\section*{Exponential strain relaxation and the constancy of the threading-arm population}

\subsection*{Statement}

A strained film of fixed thickness relaxes by the glide of $N$ mobile threading arms per unit area. Let $a>0$ be the initial excess strain, $\varepsilon_p$ the strain relieved in each in-plane direction, and $v=M(a-\varepsilon_p)$ the arm speed. If $N$ keeps its initial value $N_0$ and $\varepsilon_p(0)=0$, then
\begin{equation}
\varepsilon_p=a\left(1-e^{-t/t_0}\right),\qquad t_0=\frac{2}{N_0Mb\cos\lambda}.
\label{eq:ideal}
\end{equation}
Here $b$ is the length of the Burgers vector, and $\lambda$ is its angle to the in-interface direction normal to the misfit line.

The assumption examined is the constancy of $N$. It is dropped by letting misfit lines block the arms that cross them. Each crossing stops an arm permanently with probability $q$. To first order in
\begin{equation}
\kappa=qX,\qquad X=\frac{a^2}{N_0b^2\cos^2\lambda},
\label{eq:kappa}
\end{equation}
the relieved strain becomes, with $\tau=t/t_0$,
\begin{equation}
\frac{\varepsilon_p}{a}=1-e^{-\tau}-\kappa e^{-\tau}\left(\tau-\frac32+2e^{-\tau}-\frac12e^{-2\tau}\right).
\label{eq:first}
\end{equation}
The number $X$ is the mean count of misfit lines that one arm crosses during complete relaxation at constant $N$.

\subsection*{Premises}

The arms are shared equally between two perpendicular glide directions and are spread uniformly and independently over the film. There is no misfit line at $t=0$. Blocked arms leave their misfit segments in place. The probability $q$ is the same for every crossing, and blocking is the sole process that changes $N$. The constants $M$, $b$, $\lambda$ and $a$ do not change with time.

\subsection*{Where the assumption enters}

Let $\rho$ be the total misfit length per unit area. Each of the two perpendicular arrays has length $\rho/2$ per unit area, hence $\rho/2$ lines per unit length across the array. A line contributes the displacement $b\cos\lambda$, so
\begin{equation}
\varepsilon_p=\frac{b\cos\lambda}{2}\,\rho .
\label{eq:strain}
\end{equation}
Every mobile arm lengthens its misfit segment at the rate $v$, which gives $d\rho/dt=Nv$ and
\begin{equation}
\frac{d\varepsilon_p}{dt}=\frac{b\cos\lambda}{2}\,NM(a-\varepsilon_p).
\label{eq:rate}
\end{equation}
With $N=N_0$ the coefficient of $a-\varepsilon_p$ is the constant $1/t_0$, and integration gives \eqref{eq:ideal}. The assumption thus enters at the step that turns \eqref{eq:rate} into a linear equation with a constant coefficient.

\subsection*{Proof of the correction}

\textbf{Loss of arms.} An arm gliding a distance $ds$ crosses $(\rho/2)\,ds$ lines of the perpendicular array. The mobile population therefore obeys
\begin{equation}
\frac{dN}{dt}=-q\,\frac{\rho}{2}\,Nv .
\end{equation}
Division by $d\rho/dt=Nv$ removes the speed:
\begin{equation}
\frac{dN}{d\rho}=-\frac{q\rho}{2},\qquad N=N_0-\frac{q\rho^2}{4}.
\end{equation}
Put $u=\varepsilon_p/a$. By \eqref{eq:strain}, $\rho=2au/(b\cos\lambda)$, and so $N=N_0(1-\kappa u^2)$ with $\kappa$ from \eqref{eq:kappa}. Equation \eqref{eq:rate} becomes
\begin{equation}
\frac{du}{d\tau}=(1-u)(1-\kappa u^2),\qquad u(0)=0.
\label{eq:u}
\end{equation}

\textbf{Meaning of $X$.} At constant $N$ an arm crosses
\begin{equation}
\int_0^\infty \frac{\rho}{2}\,v\,dt=\int_0^{2a/(b\cos\lambda)}\frac{\rho}{2N_0}\,d\rho=\frac{a^2}{N_0b^2\cos^2\lambda}=X
\end{equation}
lines. Hence $\kappa$ is the mean number of blocking events that would fall on this unperturbed path.

\textbf{First order.} Insert $u=u_0+\kappa u_1$ with $u_0=1-e^{-\tau}$ into \eqref{eq:u}. The terms linear in $\kappa$ give
\begin{equation}
\frac{du_1}{d\tau}+u_1=-u_0^2(1-u_0)=-u_0^2e^{-\tau}.
\end{equation}
Multiplication by $e^\tau$ makes the left side the derivative of $e^\tau u_1$. With $u_1(0)=0$,
\begin{equation}
u_1=-e^{-\tau}g(\tau),\qquad g(\tau)=\int_0^\tau(1-e^{-z})^2dz=\tau-\frac32+2e^{-\tau}-\frac12e^{-2\tau},
\end{equation}
which is \eqref{eq:first}.

\textbf{Largest strain deficit.} The first-order deficit $\kappa e^{-\tau}g$ is stationary where $g'=g$. The difference $g'-g$ starts at zero and has the derivative $(3e^{-\tau}-1)(1-e^{-\tau})$. It first rises, then falls without bound, and so has one positive zero, $\tau_m=$ 1.97. The deficit is greatest there and equals 0.103 $\kappa a$.

\textbf{Solution without expansion.} For $0<\kappa<1$, separation of \eqref{eq:u} and partial fractions give
\begin{equation}
\tau=\frac{1}{1-\kappa}\left[-\ln(1-u)+\frac12\ln(1-\kappa u^2)-\sqrt{\kappa}\,\operatorname{artanh}(\sqrt{\kappa}\,u)\right].
\label{eq:exact}
\end{equation}
The first-order delay in reaching a given $u<1$ follows from the integral of $1/[(1-w)(1-\kappa w^2)]$ over $w$ from $0$ to $u$:
\begin{equation}
\Delta\tau=\kappa\int_0^u\frac{w^2}{1-w}\,dw=\kappa\left[-\ln(1-u)-u-\frac{u^2}{2}\right].
\label{eq:delay}
\end{equation}

\textbf{Final state.} For $\kappa<1$ the right side of \eqref{eq:u} stays positive until $u=1$, so relaxation of the excess strain goes to completion. Close to $u=1$ the remaining excess decays with the time constant $t_0/(1-\kappa)$. For $\kappa>1$ the mobile population vanishes at $u=1/\sqrt{\kappa}$, and relaxation stops there.

\subsection*{Size in a Si$_{0.7}$Ge$_{0.3}$ film}

The model film is held at 700 \textdegree C and contains 10 million implant-induced arms per square centimetre, all initially mobile. The assumed parameters are $a=$ 0.01, $b=$ 0.39 nm, $\cos\lambda=$ 0.5, $M=$ 5 mm/s and $q=$ 10 blocking events per million crossings. Composition and temperature act through these parameters, and the results below belong to the model.

At constant $N$ the time constant is $t_0=$ 20.5 s. Each arm glides $Mat_0=$ 1.03 mm and crosses $X=$ 26.3 thousand misfit lines. This gives $\kappa=$ 0.263, which is below 1, so the excess strain relaxes completely. The mobile fraction left at the end is $1-\kappa=$ 0.737.

\begin{center}
\begin{tabular}{lcc}
\hline
Correction & First order & Equation \eqref{eq:exact} \\
\hline
Strain deficit at $\tau_m$, in \% of $a$ & 2.71 & 2.81 \\
Delay in reaching $u=$ 0.9, in $t_0$ & 0.262 & 0.312 \\
Delay in reaching $u=$ 0.9, in s & 5.38 & 6.39 \\
\hline
\end{tabular}
\end{center}

At $\tau_m$ the constant-$N$ law leaves 13.9 \% of the excess strain, whereas \eqref{eq:exact} leaves 16.7 \%.

The strain deficit given by \eqref{eq:exact} climbs to a higher maximum than its first-order estimate and then fades more slowly. Both deficits, measured from the constant-$N$ law, are plotted against $\tau$ at the film's value $\kappa=$ 0.263; the vertical line marks $\tau_m$, where the first-order deficit is greatest.

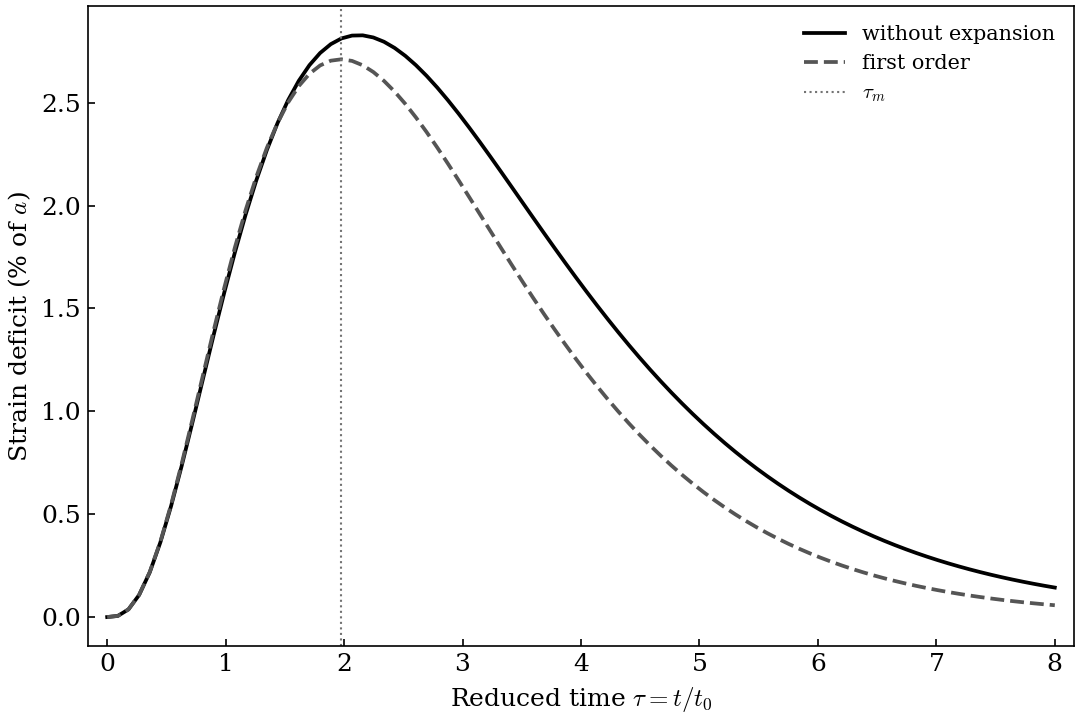

The correction is proportional to $q$ in first order. The largest first-order strain deficit stays below 1 \% of $a$ if $q$ is below 3.69 per million crossings. Complete relaxation is lost when $q$ exceeds $1/X$, which is 38.0 per million crossings. Since $X$ varies as $1/N_0$, doubling the initial arm density halves $\kappa$ at fixed $q$ and $a$: each arm then has half as far to glide through the same final misfit array.